\section{Bottom coverage of an electroless seed in a blind via}

A blind via is a cylinder of radius $R$ and depth $L$, closed at its base. The coordinate $z$ runs from the mouth, $z=0$, to the base, $z=L$. The bottom coverage $\theta$ is the deposition rate on the base divided by the rate on the wall at the mouth. The derivation gives $\theta$ in terms of $R$, $L$, the diffusivity $D$ of the metal ion and the rate constant $k$ of its consumption.

\subsection{Premises}

\begin{enumerate}
\item The ion concentration $C$ is steady, and ions move inside the via by diffusion with constant $D$. Convection and migration are left out of the model.
\item Wall and base are uniformly catalytic. Each consumes metal ions at the molar rate $kC$ per unit area, with the same constant $k>0$. The other bath constituents enter through this constant.
\item The bath holds the concentration at the mouth at $C_0$.
\item The deposit is thin enough for $R$ and $L$ to be treated as constants.
\item The concentration is uniform over each cross-section, so that $C=C(z)$. This premise is dropped in Section~\ref{sec:radial}.
\end{enumerate}

If the deposit has molar volume $V_{\mathrm m}$ per mole of metal, its thickness after time $t$ is $h=V_{\mathrm m}kCt$. The factors $V_{\mathrm m}$, $k$ and $t$ are common to base and mouth, hence
\begin{equation}
\theta=\frac{kC(L)}{kC(0)}=\frac{C(L)}{C_0}=\frac{h(L)}{h(0)} .
\label{eq:def}
\end{equation}
The coverage is therefore a ratio of thicknesses as well as a ratio of rates.

\subsection{Balance on a slice}

The diffusive flux towards the base is $J=-D\,dC/dz$. A slice between $z$ and $z+dz$ has cross-section $\pi R^2$ and wall area $2\pi R\,dz$. In the steady state the net inflow equals the consumption on the wall:
\begin{equation}
\pi R^2\left[J(z)-J(z+dz)\right]=2\pi R\,dz\,kC(z).
\end{equation}
Division by $\pi R^2dz$ and the limit $dz\to0$ give $-dJ/dz=2kC/R$. Inserting $J$ yields
\begin{equation}
\frac{d^2C}{dz^2}=m^2C,\qquad m=\sqrt{\frac{2k}{DR}} .
\label{eq:ode}
\end{equation}
At the mouth $C(0)=C_0$. At the base the arriving flux equals the consumption there:
\begin{equation}
-D\left.\frac{dC}{dz}\right|_{z=L}=kC(L).
\label{eq:base}
\end{equation}

\subsection{Concentration profile and coverage}

The general solution of Eq.~\eqref{eq:ode}, written in the distance from the base, is
\begin{equation}
C(z)=A\cosh[m(L-z)]+B\sinh[m(L-z)] .
\end{equation}
At $z=L$ it has the value $C(L)=A$ and the slope $dC/dz=-mB$. Equation~\eqref{eq:base} then reads $DmB=kA$, so that $B=\beta A$ with
\begin{equation}
\beta=\frac{k}{Dm}=\sqrt{\frac{kR}{2D}} .
\end{equation}
Let $q=mL$. The mouth condition becomes $C_0=A(\cosh q+\beta\sinh q)$. The bracket is positive, so $A$ is determined, and
\begin{equation}
\frac{C(z)}{C_0}=\frac{\cosh[m(L-z)]+\beta\sinh[m(L-z)]}{\cosh q+\beta\sinh q}.
\label{eq:profile}
\end{equation}
Setting $z=L$ and using $\beta=k/(Dm)=kL/(Dq)$ gives the result
\begin{equation}
\boxed{\;\theta=\frac{1}{\cosh q+\dfrac{kL}{Dq}\sinh q},\qquad q=L\sqrt{\frac{2k}{DR}}\;}
\label{eq:result}
\end{equation}

\subsection{Consequences}

\paragraph{Conservation.} Integrating Eq.~\eqref{eq:ode} over the depth and inserting Eq.~\eqref{eq:base} gives
\begin{equation}
-\pi R^2D\left.\frac{dC}{dz}\right|_{z=0}
=2\pi Rk\int_0^L C\,dz+\pi R^2kC(L).
\end{equation}
The inflow through the mouth is the sum of what the wall and the base consume.

\paragraph{Trends.} At fixed $D$ and $R$, both $m$ and $\beta$ increase with $k$, while neither depends on $L$. The denominator of Eq.~\eqref{eq:result} therefore grows with $k$ and with $L$. A faster surface reaction or a deeper via lowers the coverage.

\paragraph{Weak depletion.} Since $q^2=2kL^2/(DR)$, the coefficient $kL/(Dq)$ equals $qR/(2L)$. With $\cosh q=1+q^2/2+O(q^4)$ and $q\sinh q=q^2+O(q^4)$ at fixed $R/L$,
\begin{equation}
\frac1\theta=1+\frac{q^2}{2}\left(1+\frac RL\right)+O(q^4)
=1+\frac{kL^2}{DR}+\frac{kL}{D}+O(k^2).
\end{equation}
The first correction comes from the wall and the second from the base. Their ratio is $L/R$.

\paragraph{Deep via.} For $L\to\infty$ at fixed $k$, $D$ and $R$, both hyperbolic functions approach $e^q/2$, so that $\theta e^{q}\to2/(1+\beta)$. The coverage then falls exponentially with depth, with decay length $1/m$.

\subsection{Radial variation}
\label{sec:radial}

Premise 5 is now replaced by the full axisymmetric diffusion equation, with $C=C_0$ over the whole mouth. Let $\rho=r/R$ and $b=kR/D$. Separated solutions that are finite on the axis have the form $J_0(\lambda\rho)Z(z)$, where $J_0$ and $J_1$ are Bessel functions. The wall condition $-D\,\partial C/\partial r=kC$ at $r=R$ selects the positive roots $\lambda_1<\lambda_2<\dots$ of
\begin{equation}
\lambda J_1(\lambda)=bJ_0(\lambda).
\label{eq:roots}
\end{equation}
The axial factor obeys $Z''=(\lambda_n/R)^2Z$ with the base condition $-DZ'(L)=kZ(L)$. This is the problem solved above with $m$ replaced by $\lambda_n/R$. For $Z(0)=1$ its value at the base is
\begin{equation}
g_n=\left[\cosh\frac{\lambda_nL}{R}+\frac{b}{\lambda_n}\sinh\frac{\lambda_nL}{R}\right]^{-1}.
\end{equation}

For $b>0$ the functions $J_0(\lambda_n\rho)$ are orthogonal and complete on $0<\rho<1$ with weight $\rho$ (Dini expansion). Equation~\eqref{eq:roots} turns the two integrals needed into
\begin{align}
\int_0^1\rho J_0(\lambda_n\rho)\,d\rho&=\frac{J_1(\lambda_n)}{\lambda_n}=\frac{bJ_0(\lambda_n)}{\lambda_n^2},\\
\int_0^1\rho J_0^2(\lambda_n\rho)\,d\rho&=\frac{J_0^2(\lambda_n)+J_1^2(\lambda_n)}{2}
=\frac{(\lambda_n^2+b^2)J_0^2(\lambda_n)}{2\lambda_n^2}.
\end{align}
Expanding the uniform mouth concentration and averaging over the base gives the mean coverage
\begin{equation}
\bar\theta=\sum_{n\ge1}w_ng_n,\qquad
w_n=\frac{\left(\int_0^1\rho J_0(\lambda_n\rho)\,d\rho\right)^2}{\frac12\int_0^1\rho J_0^2(\lambda_n\rho)\,d\rho}
=\frac{4b^2}{\lambda_n^2(\lambda_n^2+b^2)} .
\end{equation}
Parseval's theorem for the constant function gives $\sum_n w_n=1$. Both $\cosh(\lambda L/R)$ and $\sinh(\lambda L/R)/\lambda$ increase with $\lambda>0$, so $g_n<g_1$ for $n\ge2$. All terms are positive, and therefore
\begin{equation}
w_1g_1<\bar\theta<g_1 .
\label{eq:bounds}
\end{equation}
The first root thus suffices to enclose the mean coverage.

\subsection{Numerical illustration: a printed-board microvia}

Take a model microvia of radius $R=50\,\mu\mathrm{m}$ and depth $L=100\,\mu\mathrm{m}$. The assumed transport and rate parameters are $D=500\,\mu\mathrm{m}^2\,\mathrm{s}^{-1}$ and $k=1\,\mu\mathrm{m}\,\mathrm{s}^{-1}$. They give $q=0.894$ and $kL/(Dq)=0.224$, and Eq.~\eqref{eq:result} becomes
\begin{equation}
\theta\approx\frac{1}{\cosh(0.894)+0.224\,\sinh(0.894)}\approx0.604.
\end{equation}
For a seed of thickness $0.5\,\mu\mathrm{m}$ at the mouth, the thickness on the base is $0.302\,\mu\mathrm{m}$.

For the radial variation, $b=0.100$ and the first root of Eq.~\eqref{eq:roots} is $\lambda_1=0.442$. The bounds of Eq.~\eqref{eq:bounds} are
\begin{equation}
0.60843<\bar\theta<0.60855.
\end{equation}
The one-dimensional value lies below both bounds, and the upper bound exceeds it by $0.72\,\%$. In this model the base therefore receives about $60\,\%$ of the seed thickness at the mouth.

At every depth plotted, the coverage is lower for a larger rate constant. The curves show $\theta$ from Eq.~\eqref{eq:result} against $L$ for three values of $k$, with $R=50\,\mu\mathrm{m}$ and $D=500\,\mu\mathrm{m}^2\,\mathrm{s}^{-1}$ held fixed. The vertical line marks the depth of the model microvia, $L=100\,\mu\mathrm{m}$.

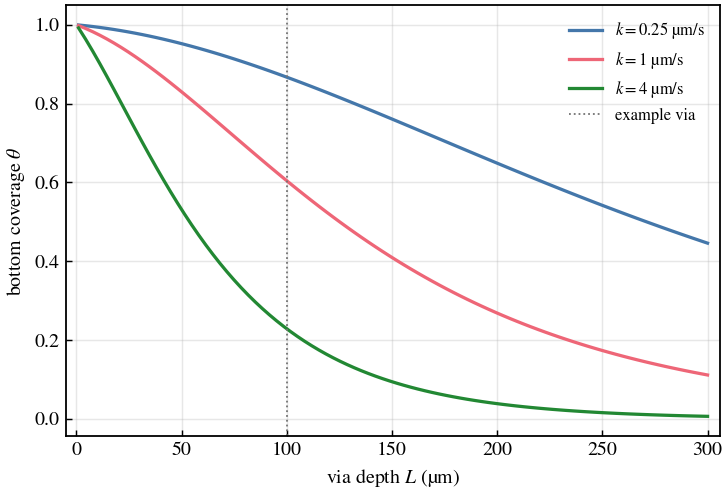

